Number variance and overlap spectrum of a filled lowest Landau level

Premises

Spinless, non-interacting electrons of charge −e move on a plane, or on an infinitely long cylinder of circumference L, in a uniform normal field B > 0. The lowest Landau level is full and all others are empty. The magnetic length is l = √(ħ/eB).

For a region A and orthonormal orbitals ψ_a of the level, the overlap matrix is O_ab = ∫_A ψ_a* ψ_b d²r. Its eigenvalues λ form the overlap spectrum; the non-zero ones are those of the level's projector restricted to A. The variance of the electron number in A is V, and the charge variance is e²V.

On the cylinder, x runs along the axis and y around it, with ψ(x, y + L) = exp(2πiθ) ψ(x, y). The twist θ, with |θ| ≤ 1/2, is set by a flux along the axis. The region is x > 0, and V is defined by filling finitely many orbitals on both sides of the cut and letting their number grow without bound. The half-plane is the limit L → ∞. For a disc of radius R on the plane, L means the perimeter 2πR. In both geometries w = L/l.

Results

The variance is

V = Σ λ(1 − λ). (1)

The half-cylinder has the spectrum

λ_k = ½ erfc(kl), k = 2π(n + θ)/L, n any integer, (2)

with k continuous for the half-plane. The disc has

λ_m = γ(m + 1, s)/m!, s = R²/(2l²), m = 0, 1, 2, …, (3)

where γ is the lower incomplete gamma function. For w → ∞ both variances approach the perimeter law

V₀ = L/[(2π)^(3/2) l]. (4)

At any w the cylinder gives

V/V₀ = 1 + 2 Σ_{j≥1} G(jw) cos(2πjθ), G(q) = ∫₀¹ exp[−q²(2 − t²)/8] dt, (5)

and the disc gives, with modified Bessel functions I₀ and I₁,

V = s exp(−2s) [I₀(2s) + I₁(2s)]. (6)

Dimensional analysis

From ħ, eB and the electron mass one can form one length, l, and no pure number. The dimensionless λ and V are therefore independent of the mass. They are functions of w and θ on the cylinder, and of s = w²/(8π²) on the disc. At fixed size w ∝ √B, so weak field and small size are the same limit. Dimensions leave the power of w open: an area law means V ∝ L²B, and the perimeter law means V ∝ L√B.

Proof of the spectra

With the projector kernel P(r, r′) = Σ ψ_a(r) ψ_a*(r′), Wick's theorem gives

V = ∫_A P(r, r) d²r − ∫_A ∫_A |P(r, r′)|² d²r d²r′ = Tr(O − O²),

which is (1).

For the vector potential (0, Bx, 0) the orbitals are

ψ_k = (√π lL)^(−1/2) exp(iky) exp[−(x + kl²)²/(2l²)].

Integration over y makes O diagonal, and integration of |ψ_k|² over x > 0 gives (2).

In the symmetric gauge, with polar coordinates r and φ, the orbitals are ψ_m ∝ r^m exp(−imφ) exp(−r²/4l²). The angular integral makes O diagonal. In the variable t = r²/(2l²) the normalised density is t^m exp(−t)/m!, and its integral from 0 to s is (3).

Centre and tails of the spectrum

Put u = kl and f(u) = λ(1 − λ) = (1 − erf²u)/4. Since λ(−u) = 1 − λ(u), f is even. For |u| ≪ 1 the Taylor series gives

λ = 1/2 − u/√π + u³/(3√π) + …, f = 1/4 − u²/π + ….

For u ≫ 1, integration by parts gives

λ ≈ [exp(−u²)/(2√π u)] [1 − 1/(2u²) + …], (7)

and f has the same expansion, because λ² is of order exp(−2u²). The crossover lies at |u| of order 1. The orbitals are spaced by 2π/w in u, so for large w the number of them with |u| ≤ 1, that is centred within l of the cut, grows as w.

Proof of the cylinder formula

Write f(u) as the integral of exp(−a² − b²)/π over a < u < b. With c = (a + b)/2 and z = b − a, integration over u and then over c gives

∫ f(u) exp(iqu) du = √(2/π) q⁻¹ exp(−q²/8) J(q/2),

J(p) = ∫₀^∞ exp(−z²/2) sin(pz) dz.

Integration by parts shows that J′ = 1 − pJ, with J(0) = 0. Hence J(p) = p ∫₀¹ exp[−p²(1 − t²)/2] dt, and the Fourier transform of f is G(q)/√(2π).

Poisson summation of V = Σ_n f(2π(n + θ)/w) now yields (5). The zeroth harmonic is (w/2π) G(0)/√(2π), and G(0) = 1, so it equals (4). The other harmonics average to zero over θ: the twist-averaged variance equals V₀ at every circumference.

Wide and thin cylinders

For large q the integral G is dominated by t near 1. With v = 1 − t its integrand is exp(−q²/8) exp(−q²v/4) exp(q²v²/8). Expanding the last factor gives

G(q) ≈ (4/q²) exp(−q²/8) (1 + 4/q² + …).

Therefore, for w ≫ 1,

V/V₀ − 1 ≈ (8/w²) exp(−w²/8) (1 + 4/w² + …) cos 2πθ. (8)

The higher harmonics obey G(jw) ≤ exp(−j²w²/8). The correction to the perimeter law thus falls faster than any power of 1/w.

For w ≪ 1 the orbitals nearest the cut dominate. At θ = 0 one orbital is bisected, and (7) applied to its two neighbours gives

V ≈ 1/4 + [w/(2π^(3/2))] exp(−4π²/w²) [1 − w²/(8π²) + …].

At θ = 1/2 the cut lies midway between two orbitals, at u = ±π/w, and

V ≈ (w/π^(3/2)) exp(−π²/w²) [1 − w²/(2π²) + …].

As a function of θ, the variance of a thin cylinder is a peak of width of order w/2π, with the top V ≈ 1/4 − 4πθ²/w².

The crossover may be placed where V₀ meets the plateau 1/4, at w = (2π)^(3/2)/4 = 3.94. Since G is positive and decreasing, the magnitude of the relative deviation in (5) is largest at θ = 0, and this largest value decreases with w. The magnitude is below 1 percent at every twist for w > 5.33.

The disc

Let p_m = exp(−s) s^m/m!. Equation (3) gives dλ_m/ds = p_m and λ_m = Σ_{j>m} p_j, so the mean number is Σ λ_m = s. The sum Σ p_m λ_m is the probability that the second of two independent Poisson variables of mean s exceeds the first. By symmetry it equals (1 − Σ p_m²)/2. Hence

dV/ds = Σ p_m(1 − 2λ_m) = Σ p_m² = exp(−2s) I₀(2s).

Expression (6) has this derivative and vanishes at s = 0, which proves it.

For s ≪ 1 the derivative is 1 − 2s + 3s² − …, so

V = s − s² + s³ − ….

To leading order the variance equals the mean, which is an area law.

For the opposite limit use I_ν(2s) = π⁻¹ ∫₀^π exp(2s cos φ) cos(νφ) dφ, with ν = 0 and 1, and substitute t = 2√s sin(φ/2). Since V₀ = √(s/π),

V/V₀ = (2/√π) ∫₀^(2√s) exp(−t²) √(1 − t²/4s) dt.

This ratio rises monotonically to 1. Expanding the root for s ≫ 1 gives

V/V₀ ≈ 1 − 1/(16s) − 3/(512s²) − …. (9)

The leading correction, −π²/(2w²) = −l²/(8R²), is quadratic in the curvature of the boundary. In the same limit the central limit theorem turns (3) into λ_m ≈ ½ erfc[(m − s)l/R], the form (2) with the same spacing l/R = 2π/w.

The area and perimeter laws cross at s = 1/π, that is at w = √(8π) = 5.01. The disc is within 1 percent of the perimeter law for w > 22.4.

Compared with the cylinder, the disc reaches the perimeter law slowly, as the plot of V/V₀ against w shows, with the 1 percent thresholds marked at w = 5.33 for the cylinder and w = 22.4 for the disc. The thin cylinder lies above V₀ at θ = 0 and below it at θ = 1/4 and 1/2, but these curves merge rapidly, in line with the Gaussian factor in (8). The disc approaches from below, with a deficit that falls only as 1/w².

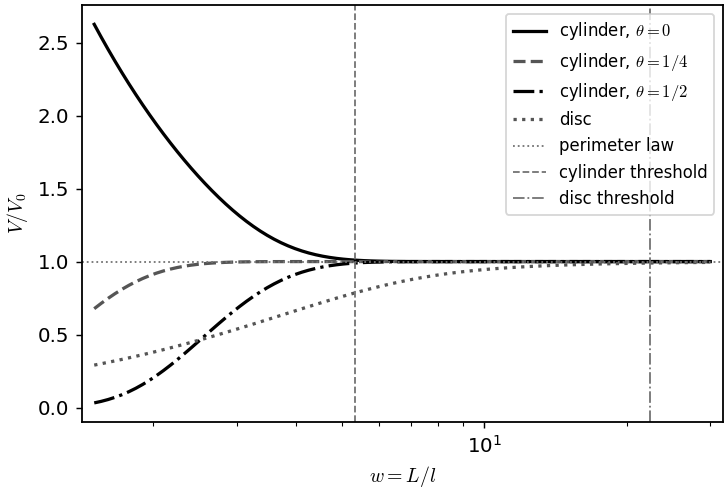

A cylinder of circumference 20 l

Take θ = 0. The spacing in kl is 0.314, and negative n follow from λ(−u) = 1 − λ(u).

n | kl | λ | λ(1 − λ)
0 | 0 | 1/2 | 1/4
1 | 0.314 | 0.328 | 0.221
2 | 0.628 | 0.187 | 0.152
3 | 0.942 | 0.0913 | 0.0830
4 | 1.26 | 0.0378 | 0.0363
5 | 1.57 | 0.0132 | 0.0130
6 | 1.88 | 0.00384 | 0.00383

The orbitals with |n| ≤ 5 supply 99.2 percent of the variance. The full sum is V = 1.2699, and the perimeter law gives V₀ = 1.2699. By (8) their relative difference is 3.9 × 10⁻²⁴. The standard deviation of the charge on one side is 1.13 e.

A disc of the same perimeter has R = 3.18 l and holds 5.07 electrons on average. Equation (6) gives V = 1.254, which is 1.26 percent below V₀; the first correction in (9) gives 1.23 percent. This boundary length is therefore beyond the 1 percent threshold for the cylinder and short of it for the disc.

At B = 10 T, l = 8.11 nm and the circumference is 162 nm. If this circumference is held fixed and the field is lowered, the cylinder follows V ∝ √B to within 1 percent down to 0.709 T and reaches the thin-cylinder crossover at 0.388 T.